# Constant-transconductance bias cell: two derivations

## The cell and the claim

The cell consists of two NMOS transistors, two PMOS transistors and a resistor, connected between ground and a supply $V_{DD}$.

- M1 is the unit device, of width $W$ and length $L$. Its source is grounded and its gate is tied to its drain.
- M2 has the same length and the width $KW$, with $K>1$. Its gate is tied to the gate of M1, and its source goes to ground through a linear resistor $R$.
- M3 and M4 are identical PMOS devices with a common gate and their sources at $V_{DD}$. M4 is diode-connected and carries the drain current of M2. M3 copies that current into the drain of M1.

I measure voltages from ground, and write $V_G$ for the common NMOS gate voltage and $V_S$ for the source voltage of M2. The drain currents $I_1$ and $I_2$ count as positive from drain to source. Gates and bodies draw no direct current, and all devices are at one temperature. I take the mirror to be ideal, so in the steady state

$$I_1=I_2\equiv I_0,\qquad V_S=I_0R .$$

By transconductance I mean the derivative of a drain current with respect to the gate voltage, with source, drain and body held fixed, evaluated at the operating point. The symbol $g_m$ belongs to M1 and $g_{m2}$ to M2.

The claim is that for saturated square-law devices without body effect, in the state with $I_0>0$,

$$g_m=\frac{2}{R}\left(1-\frac{1}{\sqrt K}\right). \tag{1}$$

The right side contains no mobility, threshold or supply voltage. Route A derives it by solving the circuit equations for the operating point and then differentiating. Route B derives it from areas under the curve of channel charge, without solving for the operating point.

## Route A: the voltage loop

### Device law

I treat each NMOS transistor as a black box. The unit device obeys

$$I_D=\frac{\beta}{2}\,(V_{GS}-V_T)^2,\qquad \beta=\mu C_{ox}\frac{W}{L}, \tag{2}$$

for $V_{GS}>V_T$ and $V_{DS}\ge V_{GS}-V_T$, and carries no current for $V_{GS}\le V_T$. Here $\mu$ is the electron mobility, $C_{ox}$ the gate capacitance per area and $V_T>0$ the threshold voltage. M2 obeys the same law with the same $V_T$ and with $K\beta$ in place of $\beta$.

### Operating point

I define the overdrives

$$u_1=V_G-V_T,\qquad u_2=V_G-V_S-V_T .$$

Equal currents require $\beta u_1^2/2=K\beta u_2^2/2$. A conducting device has a positive overdrive, so I take the positive square root:

$$u_2=\frac{u_1}{\sqrt K}.$$

Next I apply Kirchhoff's voltage law to the loop that runs from ground up through the gate-source voltage of M1, and down through that of M2 and the resistor:

$$V_T+u_1=V_T+u_2+I_0R .$$

The threshold cancels at this step. With the abbreviation $a=1-1/\sqrt K$, which lies between 0 and 1, what remains is

$$a\,u_1=I_0R. \tag{3}$$

The resistor therefore carries the difference of the two overdrives. Inserting $I_0=\beta u_1^2/2$ gives

$$u_1\left(a-\frac{\beta R}{2}\,u_1\right)=0 .$$

The root $u_1=0$ carries no current. The other root is

$$u_1=\frac{2a}{\beta R},\qquad I_0=\frac{2a^2}{\beta R^2}. \tag{4}$$

### Transconductance

Differentiating (2) gives $g_m=\beta u_1$, which I can also write as $2I_0/u_1$. With (4),

$$g_m=\beta\cdot\frac{2a}{\beta R}=\frac{2}{R}\left(1-\frac{1}{\sqrt K}\right),$$

which is (1). The mobility cancels because the loop sets the overdrive in inverse proportion to $\beta$. The current is also proportional to $1/\beta$, so the cell holds its transconductance by letting its current move.

For the wide device,

$$g_{m2}=K\beta u_2=\sqrt K\,g_m=\frac{2}{R}\left(\sqrt K-1\right).$$

### Which root the cell takes

To decide between the roots I put a capacitance $C$ from the gate node to ground, let the rest of the circuit respond instantly, and keep the conducting devices saturated. M3 delivers $I_2$ to the node and M1 removes $I_1$, so

$$C\,\frac{dV_G}{dt}=I_2-I_1 .$$

To carry a current $J$, the series combination of M2 and $R$ needs a gate voltage that exceeds $V_T$ by

$$f(J)=\sqrt{\frac{2J}{K\beta}}+JR .$$

At any gate voltage above threshold, $f(I_2)=u_1$ and $I_1=\beta u_1^2/2$. Hence

$$f(I_2)-f(I_1)=u_1\left(a-\frac{\beta R}{2}\,u_1\right).$$

Since $f$ is increasing, $I_2-I_1$ has the sign of the right side. It is positive between the two roots and negative above the root (4). From a start above threshold the gate voltage thus moves monotonically to the state (4). For $V_G\le V_T$ both currents vanish and the node stays where it is. Equation (1) therefore presupposes a start-up event that lifts $V_G$ above $V_T$.

The same conclusion follows locally from the loop gain. A small change $\delta V_G$ produces $\delta I_1=g_m\,\delta V_G$ and $\delta I_2=g_{m2}(\delta V_G-R\,\delta I_2)$. Their ratio is

$$A=\frac{\delta I_2}{\delta I_1}=\frac{g_{m2}}{g_m(1+g_{m2}R)}=\frac{\sqrt K}{2\sqrt K-1}.$$

For $K>1$ this is less than 1, and a disturbance decays at the rate $(1-A)g_m/C$.

### Range of supply voltage

The supply has not appeared because (2) does not contain the drain voltage. It enters through the conditions for saturation. I give the PMOS devices a square law with coefficient $\beta_p$ and threshold magnitude $|V_{Tp}|$, so that their overdrive is $u_p=\sqrt{2I_0/\beta_p}$.

The diode-connected devices M1 and M4 are saturated whenever they conduct. The drain of M3 is at $V_G=V_T+u_1$, so M3 needs $V_{DD}-V_T-u_1\ge u_p$. The drain of M2 is at $V_{DD}-|V_{Tp}|-u_p$, and this must be at least $V_G-V_T=u_1$. Together these give

$$V_{DD}\ge V_{\min}=\max\left(V_T,|V_{Tp}|\right)+u_1+u_p. \tag{5}$$

Within this range the model's $g_m$ is independent of the supply.

## Route B: areas under the channel-charge curve

### Transport in the channel

I start again and use none of the results of route A. Let $x$ run along a channel from source to drain. Let $V(x)$ be the electron quasi-Fermi potential, which equals the source voltage at one end and the drain voltage at the other. Let $Q\ge0$ be the magnitude of the mobile charge per area. With a constant mobility, drift and diffusion together give, in a channel of width $w$,

$$I_D=w\,\mu\,Q\,\frac{dV}{dx}.$$

I make the gradual-channel assumption that $Q$ is fixed by the local voltages. Without body effect it is a function of the difference $V_G-V$, and I take this function to be continuous and the same in both devices. For now I leave its shape open.

The current is the same at every $x$, so integration along the channel gives

$$I_D=\mu\,\frac{w}{L}\int_{V_{\text{source}}}^{V_{\text{drain}}}Q\,dV .$$

I define

$$G(V)=\mu\,\frac{W}{L}\,Q(V_G-V),$$

the conductance that a unit-size channel would have if all of it sat at the potential $V$. In this language saturation means that $G$ vanishes at and above the drain voltage, so I can move the upper limit to infinity.

Because their gates are tied together, M1 and M2 lie on one and the same curve $G(V)$. They differ in their width and in the point where their channels begin:

$$I_0=\int_0^\infty G\,dV,\qquad I_0=K\int_{I_0R}^\infty G\,dV. \tag{6}$$

### The transconductance is the height of the curve

Raising the gate voltage shifts the curve along the $V$ axis without changing its shape, so $\partial G/\partial V_G=-\partial G/\partial V$. Differentiating the current of M1 under the integral gives

$$g_m=-\int_0^\infty\frac{\partial G}{\partial V}\,dV=G(0). \tag{7}$$

The task is now to find the height of the curve at the origin.

### The resistor fixes a mean height

By (6), the whole area under the curve is $I_0$, and the area beyond $V=I_0R$ is $I_0/K$. The strip between $V=0$ and $V=I_0R$ holds the difference:

$$\int_0^{I_0R}G\,dV=I_0\left(1-\frac1K\right).$$

Both the area and the width of this strip are proportional to $I_0$. For $I_0>0$ I divide one by the other, and the current drops out of the mean height:

$$\bar G\equiv\frac{1}{I_0R}\int_0^{I_0R}G\,dV=\frac1R\left(1-\frac1K\right). \tag{8}$$

I have not used the shape of the curve to get (8). For any charge law that meets the premises above, the cell ties an average of the channel conductance to the resistor.

### From the mean height to the height at the origin

Now I treat gate and channel as a parallel-plate capacitor, with $Q=C_{ox}(V_G-V_T-V)$ where this is positive and $Q=0$ elsewhere. The curve $G(V)$ is then a straight line that reaches zero at the pinch-off potential $V_P=V_G-V_T$.

The two integrals in (6) become the areas of two right triangles. They share the vertex at $V_P$ and their hypotenuses lie on the same line, so they are similar. Their areas are in the ratio $K$, and their heights are therefore in the ratio $\sqrt K$:

$$G(I_0R)=\frac{G(0)}{\sqrt K}.$$

The strip between them is a trapezoid, whose mean height is the average of its two sides. Using (7) and (8),

$$\frac{g_m}{2}\left(1+\frac1{\sqrt K}\right)=\frac1R\left(1-\frac1K\right).$$

I factor $1-1/K=(1-1/\sqrt K)(1+1/\sqrt K)$ and cancel the common factor:

$$g_m=\frac2R\left(1-\frac1{\sqrt K}\right).$$

This is (1) again. The mobility and the oxide capacitance set the slope of the line, and the threshold relates its intercept to the gate voltage. The argument used neither slope nor intercept. The supply sets the drain voltage of M2, which lies where the curve is already zero.

As a cross-check I recover the current. The large triangle has height $g_m$ and slope $-\mu C_{ox}W/L=-\beta$, so its area is $g_m^2/(2\beta)=2a^2/(\beta R^2)$, in agreement with (4).

## A fourfold cell with a polysilicon resistor

For $K=4$ the formulas reduce to

$$g_m=\frac1R,\qquad g_{m2}=\frac2R,\qquad I_0=\frac{1}{2\beta R^2},\qquad A=\frac23 .$$

In route A, half of the overdrive of M1 falls across the resistor. In route B, the mean height of the strip is both $3/(4R)$ and $3g_m/4$.

I take a model of a 180 nm CMOS process. All of its parameters are assumed, and the numbers that follow belong to this model:

- The supply is 1.8 V, and the thresholds are $V_T$ = 0.45 V and $|V_{Tp}|$ = 0.45 V.
- The gate oxide is 4 nm thick, with relative permittivity 4, and the electron mobility is 300 cm²/(V s).
- The unit device has $W$ = 8 µm and $L$ = 2 µm, and the PMOS devices have $\beta_p$ = 1 mA/V².
- The polysilicon resistor has 20 squares of sheet resistance 250 Ω per square.

These give $\beta$ = 1.06 mA/V² and $R$ = 5000 Ω. By (4) the overdrive of M1 is 188 mV, and the resistor drops 94.1 mV. The table applies (1), (4) and (5) to this nominal cell and to three assumed changes, made one at a time with the PMOS parameters held fixed.

| Case | $V_G$ (V) | $I_0$ (µA) | $g_m$ (µS) | $V_{\min}$ (V) |
|---|---|---|---|---|
| Nominal | 0.638 | 18.8 | 200 | 0.832 |
| Electron mobility multiplied by 0.7 | 0.719 | 26.9 | 200 | 0.951 |
| $V_T$ raised by 0.1 V | 0.738 | 18.8 | 200 | 0.932 |
| Sheet resistance multiplied by 1.2 | 0.607 | 13.1 | 167 | 0.769 |

In each row $V_{\min}$ is below the supply, so the devices are saturated. The mobility moves the current and the gate voltage, and the threshold moves the gate voltage, but neither moves $g_m$. A change in the resistor passes to $g_m$ in full, since (1) gives $d\ln g_m=-\,d\ln R$. This includes a change of $R$ with temperature.

## What each route assumes

Integrating the straight charge law of route B yields the square law (2), so the two routes describe the same transistor where both apply. They rely on different premises, however, and I find the role of several of these premises by relaxing them.

### Premises common to both

Both routes assume a steady state with nonzero current, a linear resistor, a current proportional to device width, saturated devices whose current does not depend on the drain voltage, and equal branch currents.

To test the last of these I let the mirror impose $I_2=mI_1$, with $0<m<K$. Then $u_2=u_1\sqrt{m/K}$, and the loop equation becomes $u_1(1-\sqrt{m/K})=mI_1R$. From $g_m=2I_1/u_1$,

$$g_m=\frac{2}{mR}\left(1-\sqrt{\frac mK}\right),\qquad 
\left.\frac{d\ln g_m}{d\ln m}\right|_{m=1}=-1-\frac{1}{2(\sqrt K-1)} .$$

For $K=4$ the sensitivity is $-3/2$. An assumed ratio $m$ = 1.02 lowers $g_m$ by 2.9 %. If $m$ depends on the supply, $g_m$ inherits that dependence through this formula.

### Premises of route A

Route A needs a terminal law and assumes nothing about the interior of the channel. Its conclusion about stability rests on the added premise of a single capacitive node.

**Equal thresholds.** Suppose the threshold of M2 exceeds that of M1 by a fixed $\Delta V$. Equation (3) becomes $au_1=I_0R+\Delta V$. With $u_1=g_m/\beta$ and $I_0=g_m^2/(2\beta)$ this reads

$$Rg_m^2-2a\,g_m+2\beta\,\Delta V=0 .$$

For $2\beta R\,\Delta V\le a^2$, the root that reduces to (1) at $\Delta V=0$ is

$$g_m=\frac{a+\sqrt{a^2-2\beta R\,\Delta V}}{R}.$$

The mobility has returned through $\beta$. In the nominal cell an assumed $\Delta V$ = 5 mV lowers $g_m$ by 5.6 %.

**The exponent 2.** Suppose instead that the current is proportional to $(V_{GS}-V_T)^p$, with $p>1$. Then $u_2=K^{-1/p}u_1$, the loop gives $I_0R=(1-K^{-1/p})u_1$, and

$$g_m=\frac{pI_0}{u_1}=\frac pR\left(1-K^{-1/p}\right).$$

Any such power law makes $g_m$ independent of mobility and threshold. The square law is needed for the particular factor in (1).

### Premises of route B

Route B assumes a gradual channel with constant mobility. It finds the transconductance of a conducting state and says nothing on whether the cell reaches that state. Three further premises enter at separate steps: a common curve in (6), dependence on $V_G-V$ in (7), and straightness in the last step.

**Dependence on the difference of gate and channel voltage.** I ground both NMOS bodies and model the body effect by $Q=C_{ox}(V_G-V_T-nV)$, with a constant $n>1$. The devices still share one straight line, so (8) and the similar triangles still give $G(0)=2a/R$. But now $\partial G/\partial V_G=-(1/n)\,\partial G/\partial V$, and (7) changes to

$$g_m=\frac{G(0)}{n}=\frac{2a}{nR}.$$

An assumed $n$ = 1.2 gives 167 µS in place of 200 µS. Route A agrees: this charge law integrates to $I_2=(K\beta/2n)(V_G-V_T-nV_S)^2$, which turns (3) into $au_1=nI_0R$, while $g_m=2I_0/u_1$ is unchanged.

**A common curve.** If each body is tied to its own source instead, the charge in M2 is $C_{ox}[V_G-V_T+(n-1)V_S-nV]$. The two channels then lie on different curves, and the starting point (6) is lost. Each device nevertheless obeys (2) with $\beta/n$ in place of $\beta$. Route A applies, and because $\beta$ cancels it gives (1) for any $n$.

**Straightness.** For a curved charge law the square law (2) is lost, while (7) and (8) survive. To follow this case I return to $n=1$ and adopt the model

$$Q=2C_{ox}U_T\,z,\qquad \frac{V_G-V_T-V}{U_T}=2z+\ln z ,$$

where $U_T=k_BT/e$ is the thermal voltage and $z$ is a dimensionless charge. This law approaches the straight line to leading order at large $z$, and is exponential at small $z$. I take saturation to mean the limit of infinite drain voltage in the integrals.

Here $G=2\beta U_Tz$ and $dV=-U_T(2+1/z)\,dz$, so the area beyond the point with charge $z$ is $2\beta U_T^2(z^2+z)$. Let $z_1$ and $z_2$ be the values at the sources of M1 and M2. The ratio of the areas in (6) and the width $I_0R$ of the strip give

$$z_1^2+z_1=K\,(z_2^2+z_2),\qquad 
2\beta U_TR\,(z_1^2+z_1)=2(z_1-z_2)+\ln\frac{z_1}{z_2}.$$

By (7), $g_m=2\beta U_Tz_1$, and so

$$g_mR=\frac{2(z_1-z_2)+\ln(z_1/z_2)}{1+z_1}.$$

For $z_1\to\infty$ the ratio $z_1/z_2$ tends to $\sqrt K$, and I recover (1). For $z_1\to0$ it tends to $K$, and $g_mR\to\ln K$, which is 1.39 for the fourfold cell. Both limits are free of the mobility, but between them $z_1$ depends on the product $\beta U_TR$.

At 300 K the nominal parameters give $z_1$ = 3.81 and $g_mR$ = 1.046. With the mobility multiplied by 0.7 they give $z_1$ = 5.38 and $g_mR$ = 1.034. In this curved model the mobility change therefore lowers $g_m$ by 1.2 %, while the mean conductance (8) stays at $3/(4R)$.

The transconductance of the curved model climbs from the square-law value $1/R$ toward $(\ln K)/R$ as $\beta U_TR$ grows, while the mean height (8) is the same throughout. The plot shows both in units of $1/R$ for $K=4$, and $g_m$ is nearly free of the mobility at either end, where its curve flattens. The nominal cell, at $\beta U_TR$ = 0.137, lies near the foot of the rise.

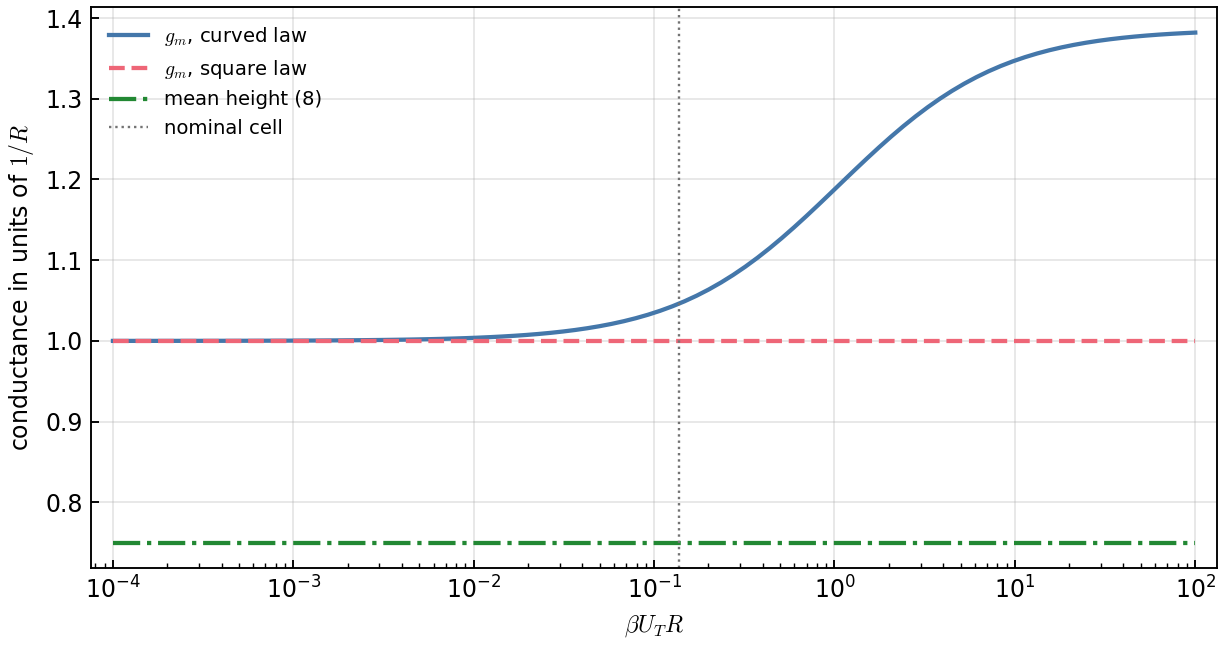

